Fifteen plane waves at Γ: margin comments, with grey tin as the worked case

The result: in the diamond lattice the plane waves at Γ from the shells {000}, {111} and {200} have kinetic energies 0, 3 and 4 in units of ε = ½ħ²(2π/a)²/m₀, where a is the cubic edge and m₀ the free-electron mass. They reduce to
{000}: Γ1
{111}: Γ1 + Γ25' + Γ2' + Γ15
{200}: Γ2' + Γ12' + Γ25'
These are the fifteen states, without spin, of the Cardona-Pollak basis. The next shell, {220}, lies at 8.

[1] At "0, 3 and 4 ... 8"

Write G = (2π/a)(n₁,n₂,n₃). For a face-centred cubic lattice the three integers are all odd or all even. Odd triples give n₁²+n₂²+n₃² = 3, 11, ...; even triples give 0, 4, 8, .... In order, the shells are therefore 0, 3, 4, 8, and the first three hold 1 + 8 + 6 waves, fifteen in all.

[2] At "reduce to": the labels

Put the atoms at 0 and τ = (a/4)(1, 1, 1). Of the operations that represent the point group at Γ, half are tetrahedral operations about an atom. The other half are their products with the inversion {I|τ}, which exchanges the two atoms. A label is thus fixed by the tetrahedral behaviour and the parity:
Γ1 even, Γ2' odd: invariant under the tetrahedral operations
Γ12' odd: the doublet
Γ25' even, Γ15 odd: triplets that transform as x, y, z under the tetrahedral operations

With {R|t}f(r) = f(R⁻¹(r − t)), the inversion acts as
{I|τ}|G⟩ = exp(iG·τ)|−G⟩, G·τ = (π/2)(n₁+n₂+n₃).

[3] At "{200}: ... Γ25'": why an x-like triplet is even

For {200} the phase exp(iG·τ) is −1, so |+2x⟩ goes to −|−2x⟩. The difference |+2x⟩ − |−2x⟩ is then even, and the sum is odd. The three differences transform as x, y, z under the tetrahedral operations and form Γ25'. The three sums |+2x⟩ + |−2x⟩ and so on split into their total, Γ2', and a doublet, Γ12'.

[4] At "{111}": four labels from eight waves

Let A contain the four waves with n₁n₂n₃ = +1, and B the four with −1. Tetrahedral operations permute the waves within each set. Each set therefore gives one invariant sum and one x, y, z-like triplet. Inversion exchanges A and B, so each pair of like objects yields one even and one odd combination: Γ1 + Γ2' from the sums, Γ25' + Γ15 from the triplets.

[5] At "plane waves": switching on the crystal potential

The model has a local potential, no spin-orbit coupling, and a basis cut after {200}. Its Fourier components are
V(G) = Vₙ[1 + exp(−iG·τ)]/2, n = n₁²+n₂²+n₃²,
with Vₙ real. The bracket vanishes for n = 4 and 12. The remaining differences between the fifteen vectors have n = 3, 8 or 11, or join opposite {200} waves; for the latter V₁₆ = 0 is assumed. The average potential is contained in E₀, the energy of the {000} wave before coupling.

Multiply the A waves by exp(iπ/4), the B waves by exp(−iπ/4) and the {200} waves by i. All matrix elements are then real:
{000} with {111}: V₃/√2
{200} with A: +Vₙ/√2; {200} with B: −Vₙ/√2
within A, within B, and between {200} waves on different axes: V₈
In the second line n = 3 if the {111} vector has the same sign as the {200} vector along the latter's axis, and n = 11 otherwise.

[6] At the repeated labels: which states mix

Each A wave has three partners in A, so V₈ shifts the invariant sum by 3V₈ and, since the trace of the shift is zero, each triplet member by −V₈. The same holds in B. In {200} each wave has four partners; the total sum shifts by 4V₈, the doublet by −2V₈ and the differences by 0.

The couplings follow from normalised sums. For Γ1, eight elements V₃/√2 divided by √8 give 2V₃. For Γ2', each of eight waves meets three V₃ and three V₁₁, so the coupling is 8(3V₃+3V₁₁)/(√2·√8·√6) = √6(V₃+V₁₁). For Γ25' it is 8(V₃−V₁₁)/(√2·√8·√2) = √2(V₃−V₁₁). The fifteen-row matrix has become:

Γ1: diagonal E₀ and E₀+3ε+3V₈; coupling 2V₃
Γ2': diagonal E₀+3ε+3V₈ and E₀+4ε+4V₈; coupling √6(V₃+V₁₁)
Γ25': diagonal E₀+3ε−V₈ and E₀+4ε; coupling √2(V₃−V₁₁)
Γ15: E₀+3ε−V₈
Γ12': E₀+4ε−2V₈

[7] A problem to set beside the result

The following values are made for the exercise, in the form in which a spin-free calculation for grey tin would list them. Energies are in eV from the lower Γ25' level and are rounded to two decimals.

x₁, Γ15: 3.08
x₂, Γ12': 6.46
x₃, upper Γ25': 9.85
x₄, lower Γ2': −0.22
x₅, lower Γ1: −9.70

Each value has an independent standard error σ = 0.03 eV, rounding included. Find E₀, ε, V₈, V₃ and V₁₁, the cubic edge that ε implies, and all their errors. Use x₁ to x₄ for the magnitudes and keep x₅ to choose between sign branches and test the model.

[8] Solution, linear part: traces remove the couplings

The lower Γ25' level is zero, so the trace of its block is x₃. One diagonal element of that block equals the Γ15 energy x₁; the other is therefore E₀+4ε = x₃−x₁. The Γ12' energy then gives V₈, and the two remaining unknowns follow:

V₈ = (x₃−x₁−x₂)/2 = 0.155 eV
ε = (x₂+x₃−3x₁)/2 = 3.54 eV
E₀ = 5x₁−2x₂−x₃ = −7.37 eV

From the definition of ε, a = πħ√(2/(m₀ε)) = 6.52 Å. This is the edge implied by the exercise data within the model.

[9] Solution, quadratic part: determinants give the couplings

Let P = |V₃−V₁₁| and Q = |V₃+V₁₁|. The determinant of the Γ25' block vanishes because one level is zero:
2P² = x₁(x₃−x₁), P = 3.23 eV.

The diagonal elements of the Γ2' block are b = x₁+4V₈ and d = x₃−x₁+4V₈. Its secular equation at x₄ is
6Q² = (b−x₄)(d−x₄), Q = 2.23 eV.

[10] The signs that squares hide

Translate the crystal by (a/2)(1, 1, 1). Each V(G) gains the factor (−1)^(n₁+n₂+n₃), which reverses V₃ and V₁₁ and leaves V₈ alone. A translation cannot change the spectrum, so band energies leave this common sign open. The convention here is V₃ < 0.

The relative sign of V₃−V₁₁ and V₃+V₁₁ does matter. Equal signs give |V₃| = (P+Q)/2; opposite signs give |V₃| = |P−Q|/2. The lower Γ1 level,
g = (E₀+b)/2 − √[((E₀−b)/2)² + 4V₃²],
is −9.61 eV in the first case and −7.46 eV in the second. The datum x₅ = −9.70 eV selects the first; comment [12] weighs the difference against its error. Hence

V₃ = −(P+Q)/2 = −2.73 eV
V₁₁ = (P−Q)/2 = 0.500 eV

[11] How the data errors carry through

To first order, a parameter changes by the sum of its coefficients times the data errors δxᵢ. With independent errors, the squares of these terms add. For the linear part this gives

σ(V₈) = (√3/2)σ = 0.026 eV
σ(ε) = ½√(3² + 1² + 1²) σ = 0.050 eV
σ(E₀) = √(5² + 2² + 1²) σ = 0.16 eV
σ(a) = aσ(ε)/(2ε) = 0.046 Å

In ε the coefficients are −3/2, 1/2 and 1/2 for x₁, x₂ and x₃, so the Γ15 energy supplies a fraction 0.82 of the variance.

For the quadratic part, differentiate the two equations of comment [9]:
4P δP = (x₃−2x₁)δx₁ + x₁δx₃
12Q δQ = (d−x₄)(δb−δx₄) + (b−x₄)(δd−δx₄)
where
δb = −δx₁ − 2δx₂ + 2δx₃
δd = −3δx₁ − 2δx₂ + 3δx₃.

P and Q share x₁ and x₃, so their errors are correlated. The coefficients must be combined before squaring:

δV₃ = (0.22)δx₁ + (0.43)δx₂ + (-0.62)δx₃ + (0.22)δx₄
δV₁₁ = (0.50)δx₁ + (0.43)δx₂ + (-0.38)δx₃ + (0.22)δx₄

The standard errors are σ(V₃) = 0.025 eV and σ(V₁₁) = 0.024 eV.

A mistake η in the reference level is a different case, since it adds η to every datum. The coefficients then add with their signs: δV₈ = −η/2, δε = −η/2 and δE₀ = 2η.

[12] The unused datum as a test

The Γ1 secular equation is (E₀−g)(b−g) = 4V₃². Its differential is
[(E₀−g) + (b−g)]δg = (b−g)δE₀ + (E₀−g)δb − 8V₃δV₃.
Insert the coefficients of E₀, b and V₃, collect the terms in each δxᵢ, and add the independent error of x₅. The standard error of x₅−g is 0.15 eV on the chosen branch, while x₅−g itself is −0.091 eV. The datum agrees with the model within one standard error. On the rejected branch the difference is −2.24 eV with a standard error of 0.16 eV, a discrepancy of more than ten standard errors.

The datum x₅ is compared with the lower Γ1 level g on the two sign branches: the curve gives g against |V₃|, with E₀ = −7.37 eV and b = 3.70 eV held fixed, and the vertical lines mark the two candidate values of |V₃|. The curve passes close to the datum at |V₃| = (P+Q)/2 but lies well above it at |V₃| = |P−Q|/2.

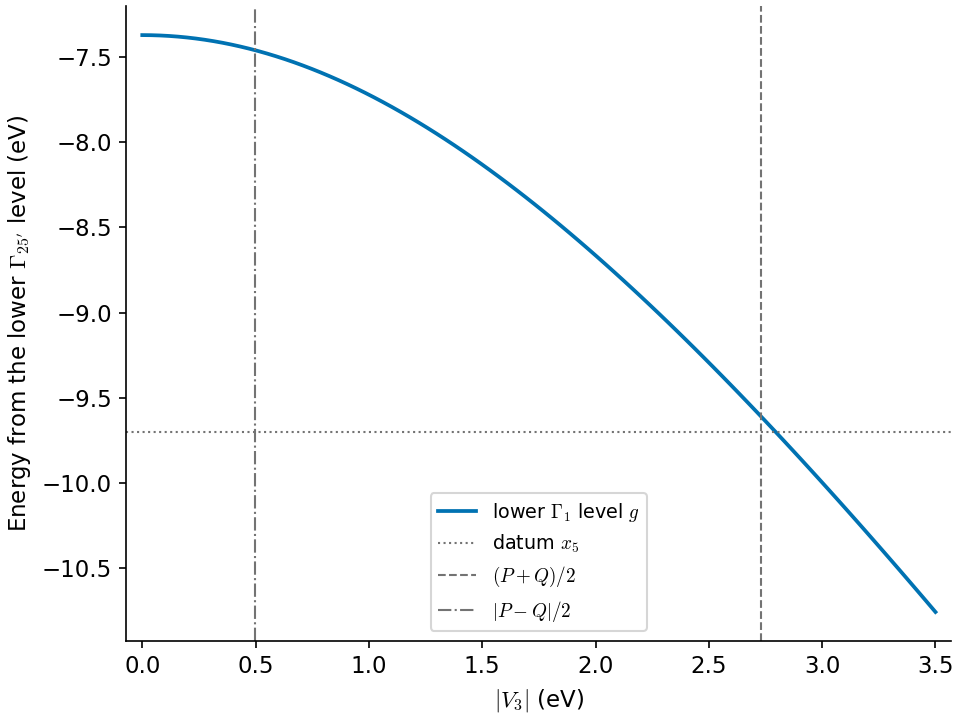

[13] At "The next shell, {220}, lies at 8"

The traces also supply the two levels absent from the data. The upper Γ1 level is E₀+b−g = 5.94 eV, and the upper Γ2' level is b+d−x₄ = 11.3 eV. The latter is the highest of the fifteen. Before coupling, the {220} shell stands at E₀+8ε = 20.9 eV, which is 4ε = 14.1 eV above the uncoupled {200} shell and still above the highest coupled level of the fifteen. With the fitted parameters, the potential spreads the fifteen levels without carrying them up to the bare {220} energy.